Dear colleague,

Electrical energy fed inductively into a contracting pinch at constant current divides equally: half becomes magnetic energy and half becomes mechanical work on the plasma. Readings of voltage, current, time and pinch radius then suffice to find that work, once the ohmic part of the voltage has been separated. Here is how I would do it for a hollow-cathode discharge with xenon as working gas.

## The readings

The following data are made for this exercise and rounded as readings would be. Four shots carry the same constant current $I$ = 10.0 kA. Each starts at radius $r_0$ = 5.00 mm and is read at a time $t_i$, when the radius is $r_i$. The voltage $U_i$ is the terminal voltage averaged from 0 to $t_i$.

| Shot | $t_i$ (ns) | $r_i$ (mm) | $U_i$ (V) |
|---|---|---|---|
| 1 | 40 | 4.50 | 154 |
| 2 | 70 | 3.00 | 205 |
| 3 | 90 | 1.50 | 282 |
| 4 | 100 | 0.50 | 395 |

The standard deviations are 3 V for each voltage, 0.01 mm for each radius including $r_0$, and 2 % for the current calibration, which all shots share. These errors are independent with zero mean, and the times are taken as error-free. Wanted are the effective pinch length $l$, the series resistance $R$, and the work $W$ done on the plasma in the tenfold compression of shot 4.

## Why the split is equal

I take a uniform cylindrical pinch with its current in a thin surface layer, inside a fixed, perfectly conducting coaxial return of radius $b$. End effects and displacement current are left out of the model. The field is zero inside the pinch and $B=\mu_0 I/(2\pi\rho)$ at radius $\rho$ between pinch and return. The flux through that gap, divided by $I$, gives

$$L(r)=\frac{\mu_0 l}{2\pi}\ln\frac{b}{r}.$$

With voltage counted positive as a drop along the current, and $R$ constant, the terminal voltage is

$$V=IR+\frac{d(LI)}{dt}=IR+I\frac{dL}{dt}.$$

The last step uses constant $I$. Between $r_0$ and $a$ the inductive term therefore delivers

$$E_{\rm ind}=I^2[L(a)-L(r_0)]=\frac{\mu_0 l I^2}{2\pi}\ln\frac{r_0}{a}.$$

The work follows separately from the magnetic pressure $B^2/(2\mu_0)$ pushing the surface inward:

$$W=\int_a^{r_0}\frac{1}{2\mu_0}\left(\frac{\mu_0 I}{2\pi r}\right)^2 2\pi r l\,dr=\frac{\mu_0 l I^2}{4\pi}\ln\frac{r_0}{a}=\frac{E_{\rm ind}}{2}.$$

The stored energy $LI^2/2$ rises by the same amount, so the balance closes. The split also holds at each instant, since the mechanical power is $\tfrac12 I^2\,dL/dt$. Neither $b$ nor any property of the gas enters $W$.

## From readings to parameters

Averaging $V$ over a shot turns the model into a straight line:

$$U_i=U_0+s\,x_i,\qquad x_i=\frac{\ln(r_0/r_i)}{t_i},\qquad U_0=IR,\qquad s=\frac{\mu_0 l I}{2\pi}.$$

The path $r(t)$ between the end points has dropped out. Let bars denote means over the four shots, and put $d_i=x_i-\bar x$ and $S=\sum_i d_i^2$. Unweighted least squares gives

$$s=\frac{1}{S}\sum_i d_iU_i,\qquad U_0=\bar U-s\bar x.$$

Your readings yield $s$ = 1.190 × 10⁴ V ns and $U_0$ = 121.1 V. The residuals $U_i-U_0-sx_i$, in shot order, are 1.5, -3.0, 1.7 and -0.2 V.

Averaging the voltage over each shot turns the model into a straight line, plotted here with your four readings, all at $I$ = 10.0 kA and $r_0$ = 5.00 mm. The horizontal line marks the ohmic part $U_0$, which is the same for every shot, and the height of the fitted line above it is the inductive part, which grows in proportion to $x$.

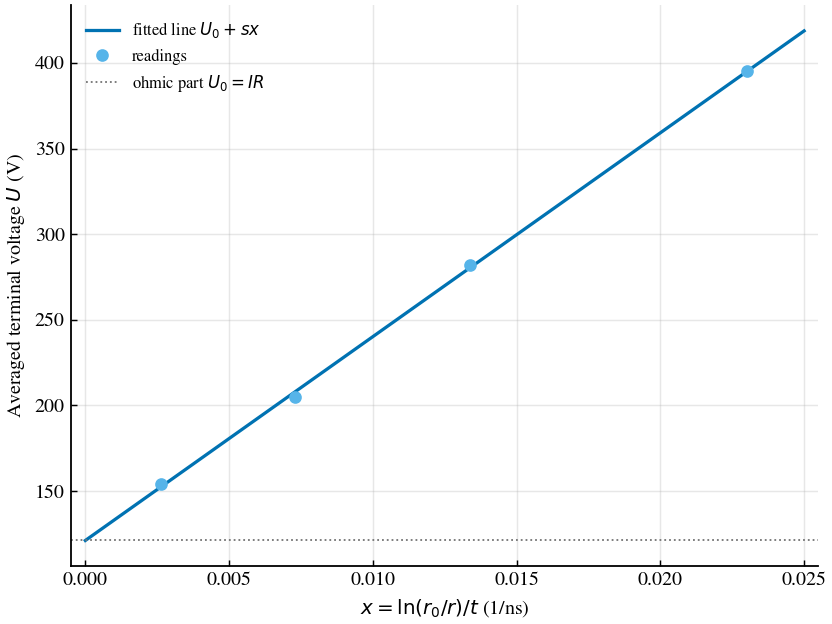

With $\Lambda=\ln(r_0/r_4)$, the three wanted quantities are

$$l=\frac{2\pi s}{\mu_0 I},\qquad R=\frac{U_0}{I},\qquad W=\frac12 I s\Lambda.$$

## How the errors carry through

Write $\varepsilon_i=\delta r_i/r_i$ and $\varepsilon_0=\delta r_0/r_0$. To first order, $\delta x_i=(\varepsilon_0-\varepsilon_i)/t_i$. Since $\sum_i d_i=0$, differentiating the slope formula gives

$$G_i=\frac{\partial s}{\partial x_i}=\frac{U_i-\bar U-2s\,d_i}{S}.$$

The first term comes from the numerator of $s$, the second from $S$. With $H_i=G_i/t_i$,

$$\delta s=\sum_i\frac{d_i}{S}\,\delta U_i+\sum_i H_i(\varepsilon_0-\varepsilon_i).$$

For the intercept, $\partial U_0/\partial x_i=-s/4-\bar xG_i$. Setting $K_i=-(s/4+\bar xG_i)/t_i$,

$$\delta U_0=\sum_i\left(\frac14-\frac{\bar x d_i}{S}\right)\delta U_i+\sum_i K_i(\varepsilon_0-\varepsilon_i).$$

Let $\sigma_U$ and $\sigma_r$ be the standard deviations of a voltage and a radius. Independence lets us add squares, but the shared $\varepsilon_0$ must be collected before squaring:

$$\sigma_s^2=\frac{\sigma_U^2}{S}+\sum_i\left(\frac{H_i\sigma_r}{r_i}\right)^2+\left(\frac{\sigma_r}{r_0}\sum_iH_i\right)^2,$$

$$\sigma_{U_0}^2=\sigma_U^2\left(\frac14+\frac{\bar x^2}{S}\right)+\sum_i\left(\frac{K_i\sigma_r}{r_i}\right)^2+\left(\frac{\sigma_r}{r_0}\sum_iK_i\right)^2.$$

The work needs the product $w=s\Lambda$, whose two factors share the errors of $r_0$ and $r_4$. From $\delta w=\Lambda\,\delta s+s(\varepsilon_0-\varepsilon_4)$,

$$\sigma_w^2=\frac{\Lambda^2\sigma_U^2}{S}+\sum_{i=1}^{3}\left(\frac{\Lambda H_i\sigma_r}{r_i}\right)^2+\left[\frac{(\Lambda H_4+s)\sigma_r}{r_4}\right]^2+\left[\frac{\sigma_r}{r_0}\left(\Lambda\sum_iH_i+s\right)\right]^2.$$

The two terms multiplying the error of $r_4$ have opposite signs here: $\Lambda H_4$ = −1.350 × 10⁴ V ns against $s$ = 1.190 × 10⁴ V ns. Their sum is less than a fifth of $s$. An overestimated final radius steepens the fitted line while it shortens the logarithm, so the work is less sensitive to that radius than the logarithm alone would suggest.

The current calibration comes last. The slope and intercept are found without $I$, so a fractional error $\delta I/I$ changes $l$ and $R$ by $-\delta I/I$ but $W$ by $+\delta I/I$. Its standard deviation $\sigma_I$ therefore adds in the same way to all three:

$$\left(\frac{\sigma_l}{l}\right)^2=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_I}{I}\right)^2,\quad
\left(\frac{\sigma_R}{R}\right)^2=\left(\frac{\sigma_{U_0}}{U_0}\right)^2+\left(\frac{\sigma_I}{I}\right)^2,\quad
\left(\frac{\sigma_W}{W}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_I}{I}\right)^2.$$

## What your readings say

The inferred parameters, with one standard deviation, are

- $l$ = 5.95 ± 0.17 mm,
- $R$ = 12.1 ± 0.4 mΩ,
- $W$ = 137 ± 4 mJ.

Please do not compute the error of $W$ from those of $l$ and $I$ as if they were independent: the same current calibration enters both, with opposite signs in $l$ and $I$.

For shot 4 the fitted line assigns 274 mJ to the inductive term and 121 mJ to resistive heat. Half of the inductive energy is $W$. Half of the total fitted energy would be 198 mJ, too large by $I^2Rt_4/2$. So subtract the resistive energy first, and halve what remains.